\section{Consolute point of the subregular solution}

\subsection{Premises and conventions}

Consider a binary solution of components A and B in a single crystal structure, at fixed pressure and free of stress. Other phases are excluded. Let $x$ be the mole fraction of B, and let the composition be described equally well by
\begin{equation}
u = x_{\mathrm A}-x_{\mathrm B} = 1-2x, \qquad -1<u<1 .
\label{eq:u}
\end{equation}
Positive $u$ thus denotes A-rich solutions. Gibbs energies are molar, and they are counted from the pure components in the structure of the solution. The Gibbs energy of mixing is the sum of the ideal term and an excess term,
\begin{equation}
G = RT\left[x\ln x+(1-x)\ln(1-x)\right]+x(1-x)\left[L_0+L_1(1-2x)\right].
\label{eq:G}
\end{equation}
The parameters $L_0$ and $L_1$ are independent of temperature and composition, with $L_0>0$ and $L_1$ of either sign. For $L_1=0$ the model is the regular solution. Exchanging the names of the components replaces $u$ by $-u$ and $L_1$ by $-L_1$, so a value of $L_1$ has a meaning only together with the convention \eqref{eq:u}.

The consolute point is the composition and temperature at which the two coexisting compositions of a miscibility gap merge, the gap lying below that temperature. The task is to find this point from $L_0$ and $L_1$. The derivation first obtains the limit of local stability, then locates the highest point of that limit, and then proves that this is the consolute point.

\subsection{The spinodal}

From \eqref{eq:u}, $x=(1-u)/2$, $1-x=(1+u)/2$ and $x(1-x)=(1-u^2)/4$. Written as a function of $u$, the Gibbs energy of mixing is
\begin{equation}
g(u)=RT\left[\frac{1+u}{2}\ln\frac{1+u}{2}+\frac{1-u}{2}\ln\frac{1-u}{2}\right]
+\frac{(1-u^2)(L_0+L_1u)}{4}.
\label{eq:g}
\end{equation}
Because $u$ is a linear function of $x$, straight lines in a plot against $x$ remain straight in a plot against $u$. Convexity and common tangents can therefore be examined in either variable.

In the first derivative of the ideal term, the contributions from differentiating the logarithms are $+\frac12$ and $-\frac12$, which cancel. What remains is
\begin{equation}
g'(u)=RT\,\operatorname{artanh}u+\frac{L_1-2L_0u-3L_1u^2}{4},
\label{eq:g1}
\end{equation}
where $\operatorname{artanh}u=\frac12\ln[(1+u)/(1-u)]$ has been used. A second differentiation gives
\begin{equation}
g''(u)=\frac{RT}{1-u^2}-\frac{L_0+3L_1u}{2}.
\label{eq:g2}
\end{equation}

To see what the sign of $g''$ means, divide a homogeneous solution of composition $u$ into equal amounts with compositions $u+\delta$ and $u-\delta$. The overall composition is conserved, and the Gibbs energy changes by
\begin{equation}
\frac{g(u+\delta)+g(u-\delta)}{2}-g(u)=\frac{g''(u)}{2}\,\delta^2+O(\delta^4).
\end{equation}
Where $g''<0$, an arbitrarily small separation lowers the Gibbs energy, and the solution is unstable. Where $g''>0$, a sufficiently small separation raises it. The boundary $g''=0$ is the spinodal. Setting \eqref{eq:g2} to zero and multiplying by $1-u^2$ gives the spinodal temperature $T_s(u)$:
\begin{equation}
RT_s(u)=f(u), \qquad f(u)=\frac{(1-u^2)(L_0+3L_1u)}{2}.
\label{eq:spin}
\end{equation}
Where $f(u)\le 0$, there is no spinodal at positive temperature. With this function, \eqref{eq:g2} takes the compact form
\begin{equation}
g''(u)=\frac{R\left[T-T_s(u)\right]}{1-u^2}.
\label{eq:compact}
\end{equation}

\subsection{The highest point of the spinodal}

Expanding the product in \eqref{eq:spin} and differentiating,
\begin{equation}
f'(u)=\frac{3L_1-2L_0u-9L_1u^2}{2}, \qquad f''(u)=-L_0-9L_1u .
\label{eq:f1}
\end{equation}
The stationary points obey
\begin{equation}
9L_1u^2+2L_0u-3L_1=0 .
\label{eq:quad}
\end{equation}
Define $S=\sqrt{L_0^2+27L_1^2}$. For $L_1\neq0$ the two roots are
\begin{equation}
u_c=\frac{S-L_0}{9L_1}, \qquad u_-=\frac{-S-L_0}{9L_1}.
\label{eq:roots}
\end{equation}
Since $9L_1u_c=S-L_0$ and $9L_1u_-=-S-L_0$, the second derivatives are
\begin{equation}
f''(u_c)=-S<0, \qquad f''(u_-)=S>0 .
\label{eq:curv}
\end{equation}
Thus $u_c$ is a local maximum and $u_-$ a local minimum.

Multiplying numerator and denominator of $u_c$ by $S+L_0$, and using $S^2-L_0^2=27L_1^2$, gives the equivalent form
\begin{equation}
u_c=\frac{3L_1}{L_0+S}.
\label{eq:uc}
\end{equation}
This form also holds for $L_1=0$, where \eqref{eq:quad} has the single root $u=0$ and $f''=-L_0=-S$. Because $L_0>0$ and $S\ge\sqrt{27}\,|L_1|$, it follows that
\begin{equation}
|u_c|<\frac{1}{\sqrt3}.
\label{eq:bound}
\end{equation}
The root $u_c$ therefore lies inside the composition range for every ratio $L_1/L_0$.

It remains to show that $u_c$ is the global maximum. The function $f$ vanishes at $u=\pm1$, while $f(0)=L_0/2>0$. Its maximum on the closed interval is thus positive and is attained at an interior stationary point that is a local maximum. The one point of this kind is $u_c$. Hence the highest spinodal temperature $T_c$ is given by
\begin{equation}
RT_c=f(u_c)=\frac{(1-u_c^2)(L_0+3L_1u_c)}{2}.
\label{eq:Tc}
\end{equation}

The unstable compositions at a temperature $0<T<T_c$ form a single interval. If $u_-$ lies outside the composition range, $f$ rises from zero to its maximum and falls back to zero. If $u_-$ lies inside, $f$ first falls from zero at the end point nearest to $u_-$, so $f(u_-)<0$, and then rises to the maximum at $u_c$. In both cases the set where $f(u)>RT>0$ is one interval containing $u_c$.

\subsection{Why this point is the consolute point}

Two compositions $a<b$ coexist when they have a common tangent,
\begin{equation}
g'(a)=g'(b)=\frac{g(b)-g(a)}{b-a}.
\label{eq:tangent}
\end{equation}
The intercepts of a tangent at the two pure-component ends are the chemical potentials of the components, so a common tangent expresses their equality in the two solutions.

\emph{At and above $T_c$.} For $T>T_c$, \eqref{eq:compact} gives $g''>0$ at every composition. At $T=T_c$ it gives $g''\ge0$, with equality at $u_c$ alone. In both cases $g'$ increases strictly with $u$, so two different compositions cannot have the same slope. No pair satisfies \eqref{eq:tangent}, and there is no gap.

\emph{Below $T_c$.} For $0<T<T_c$, $g''$ is negative in an interval around $u_c$. The curve $g$ is not convex there, and its lower convex hull lies below it throughout the unstable interval. The hull bridges this interval by a straight segment. According to \eqref{eq:g1}, the slope of $g$ tends to $-\infty$ at $u=-1$ and to $+\infty$ at $u=1$, so the segment cannot end at a pure component. It touches $g$ at two interior points, where it is tangent. A gap therefore exists. Any pair with equal slopes must include unstable compositions between its members, because $\int_a^b g''\,du=0$ and $g''$ does not vanish identically. As there is one unstable interval, there is one gap, and its tie line contains the entire unstable interval.

\emph{Merging of the two compositions.} Introduce $y=\operatorname{artanh}u$, for which $dy=du/(1-u^2)$. Integrating \eqref{eq:compact} between the coexisting compositions and using $g'(a)=g'(b)$ gives
\begin{equation}
0=\int_a^b g''\,du=R\int_{y_a}^{y_b}\left(T-T_s\right)dy .
\end{equation}
Consequently
\begin{equation}
T_c-T=\frac{1}{y_b-y_a}\int_{y_a}^{y_b}\left(T_c-T_s\right)dy .
\label{eq:mean}
\end{equation}
The integrand is nonnegative, vanishes at $y_c=\operatorname{artanh}u_c$ alone, and tends to $T_c$ as $y\to\pm\infty$. Outside any neighbourhood $|y-y_c|<\eta/2$ it therefore has a positive lower bound. Suppose that an end of the tie line stayed at least $\eta$ away from $y_c$ while $T$ approached $T_c$. The tie line contains $y_c$, so a length of at least $\eta/2$ would lie outside the neighbourhood and a length of at most $\eta$ inside it. At least one third of the tie line would lie outside, and the right-hand side of \eqref{eq:mean} could not tend to zero. The left-hand side does tend to zero. Both ends must therefore converge to $y_c$, which means $a\to u_c$ and $b\to u_c$. The point $(u_c,T_c)$ is the consolute point.

\subsection{Composition and temperature in closed form}

Equation \eqref{eq:quad} can be solved for the asymmetry parameter instead of the composition:
\begin{equation}
\frac{L_1}{L_0}=\frac{2u_c}{3(1-3u_c^2)}.
\label{eq:inverse}
\end{equation}
The denominator is positive by \eqref{eq:bound}. The sign of $u_c$ is thus the sign of $L_1$: a positive $L_1$ moves the consolute point toward A, and a negative one toward B. Substitution into the second factor of \eqref{eq:Tc} gives
\begin{equation}
L_0+3L_1u_c=L_0\left[1+\frac{2u_c^2}{1-3u_c^2}\right]=L_0\,\frac{1-u_c^2}{1-3u_c^2},
\end{equation}
and hence
\begin{equation}
T_c=\frac{L_0}{2R}\,\frac{(1-u_c^2)^2}{1-3u_c^2}.
\label{eq:Tcu}
\end{equation}
The mole fraction of B at the consolute point is $x_c=(1-u_c)/2$. Equations \eqref{eq:inverse} and \eqref{eq:Tcu} show that $x_c$ fixes the ratio $L_1/L_0$, whereas $L_0$ sets the temperature scale.

\subsection{Weak asymmetry}

Let $\lambda=L_1/L_0$ be small. From \eqref{eq:uc},
\begin{equation}
u_c=\frac{3\lambda}{1+\sqrt{1+27\lambda^2}}=\frac{3\lambda}{2}+O(\lambda^3),
\qquad
x_c=\frac12-\frac{3\lambda}{4}+O(\lambda^3).
\label{eq:small}
\end{equation}
The temperature requires the value of $f$ at $u_c$. Since $f'(u_c)=0$, an error of order $\lambda^3$ in the composition changes $f/L_0$ by order $\lambda^6$. It is therefore sufficient to insert $u=3\lambda/2$ in \eqref{eq:spin}:
\begin{equation}
\frac{2RT_c}{L_0}=\left(1-\frac{9\lambda^2}{4}\right)\left(1+\frac{9\lambda^2}{2}\right)+O(\lambda^6)
=1+\frac{9\lambda^2}{4}-\frac{81\lambda^4}{8}+O(\lambda^6).
\end{equation}
To second order,
\begin{equation}
T_c\simeq\frac{L_0}{2R}\left[1+\frac{9L_1^2}{4L_0^2}\right].
\label{eq:Tsmall}
\end{equation}
The shift in composition is linear in $L_1$, and the shift in temperature is quadratic. The upward direction of the latter does not depend on the expansion: $u_c$ maximizes $f$ and is nonzero for $L_1\ne0$, so $RT_c=f(u_c)>f(0)=L_0/2$.

\subsection{The gap just below the consolute point}

Let $\theta=T_c-T>0$ and $v=u-u_c$. Since $f$ is a cubic with $f'(u_c)=0$, $f''(u_c)=-S$ and $f'''=-9L_1$,
\begin{equation}
R\left[T_c-T_s(u)\right]=\frac{S}{2}v^2+\frac{3L_1}{2}v^3 .
\label{eq:cubic}
\end{equation}
At leading order in $\theta$ the spinodal compositions follow from $Sv^2/2=R\theta$:
\begin{equation}
v_s=\pm\sqrt{\frac{2R\theta}{S}} .
\label{eq:vs}
\end{equation}

For the coexisting compositions, write the ends of the tie line as $v=m-d$ and $v=m+d$. Both approach zero with $\theta$. The average in \eqref{eq:mean} is then, at leading order, the average of $Sv^2/(2R)$, so $m$ and $d$ are of order $\sqrt\theta$. The cubic term in \eqref{eq:cubic} and the variation of $1-u^2$ in \eqref{eq:compact} are smaller by a further factor of order $\sqrt\theta$. Thus
\begin{equation}
g''\simeq\frac{1}{1-u_c^2}\left(\frac{S}{2}v^2-R\theta\right).
\end{equation}
Integration by parts turns the tangent conditions \eqref{eq:tangent} into $\int g''\,dv=0$ and $\int v\,g''\,dv=0$ over the tie line. Evaluating these integrals and dividing by $2d$ gives
\begin{equation}
m^2+\frac{d^2}{3}=\frac{2R\theta}{S}, \qquad m\left(m^2+d^2\right)=\frac{2R\theta}{S}\,m .
\end{equation}
Subtracting $m$ times the first equation from the second leaves $2md^2/3=0$. The tie line contains the unstable interval, so $d$ is at least as large as $|v_s|$ at leading order and cannot vanish. Hence $m=0$ at this order and
\begin{equation}
d=\sqrt{\frac{6R\theta}{S}}=\sqrt3\,|v_s| .
\end{equation}
The gap and the unstable interval both close as the square root of $T_c-T$, with widths in the ratio $\sqrt3$. The corresponding half-widths in mole fraction are half of those in $u$.

\subsection{Illustration: an fcc Al--Zn wiring metal}

Take a model wiring metal consisting of a stress-free fcc Al--Zn solution, with A = Al and B = Zn. Its consolute composition is given as $x_c=$ 0.39 mole fraction of Zn, and its symmetric interaction parameter is assumed to be $L_0=$ 10~kJ/mol. The asymmetry parameter and the consolute temperature are to be found.

The composition variable is $u_c=1-2x_c=$ 0.22. Equation \eqref{eq:inverse} gives $L_1/L_0=$ 0.1716, so that $L_1=$ 1.716~kJ/mol. The positive sign agrees with a consolute point on the Al-rich side. Equation \eqref{eq:Tcu} then yields
\begin{equation}
T_c=\text{637.1~K}.
\end{equation}
With the same $L_0$ and $L_1=0$, the consolute temperature would be $L_0/(2R)=$ 601.4~K. The asymmetry raises it by 35.7~K.

The plot below shows the spinodal temperature $T_s$ against the mole fraction of Zn for $L_1=$ 1.716~kJ/mol and for $L_1=0$, both with $L_0=$ 10~kJ/mol. The positive $L_1$ moves the maximum, which is the consolute point, toward Al and to a higher temperature. It raises the spinodal on the Al-rich side of the equimolar composition and lowers it on the Zn-rich side.

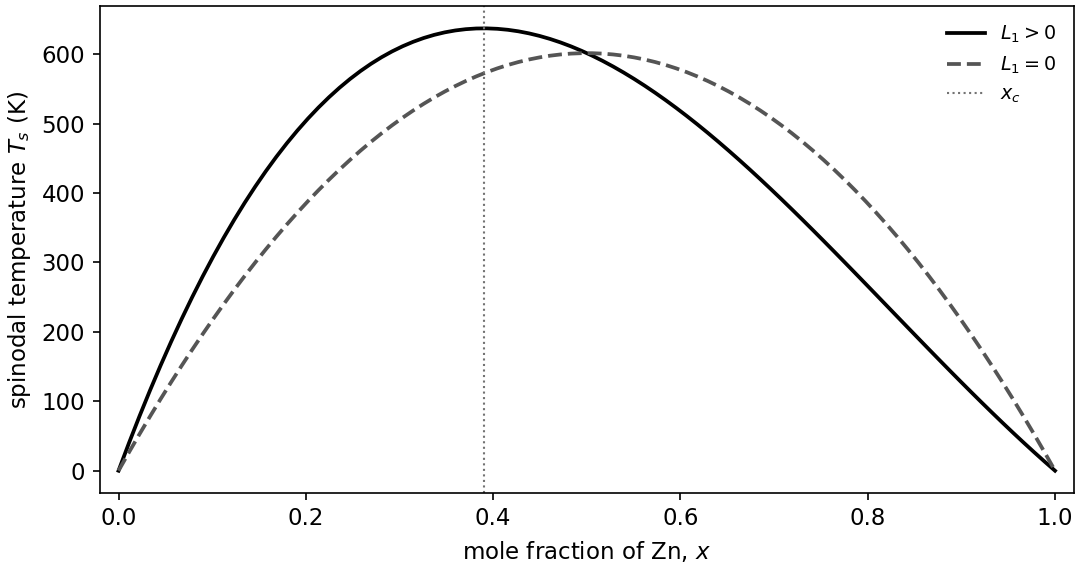

For comparison, inserting this $L_1$ in the weak-asymmetry formulas \eqref{eq:small} and \eqref{eq:Tsmall} gives a Zn mole fraction of 0.371 and a temperature of 641.2~K. In this model the truncated expansions thus place the consolute point too close to pure Al and too high in temperature. The temperature is in error by 0.65 percent, and the displacement $u_c$ by 17 percent.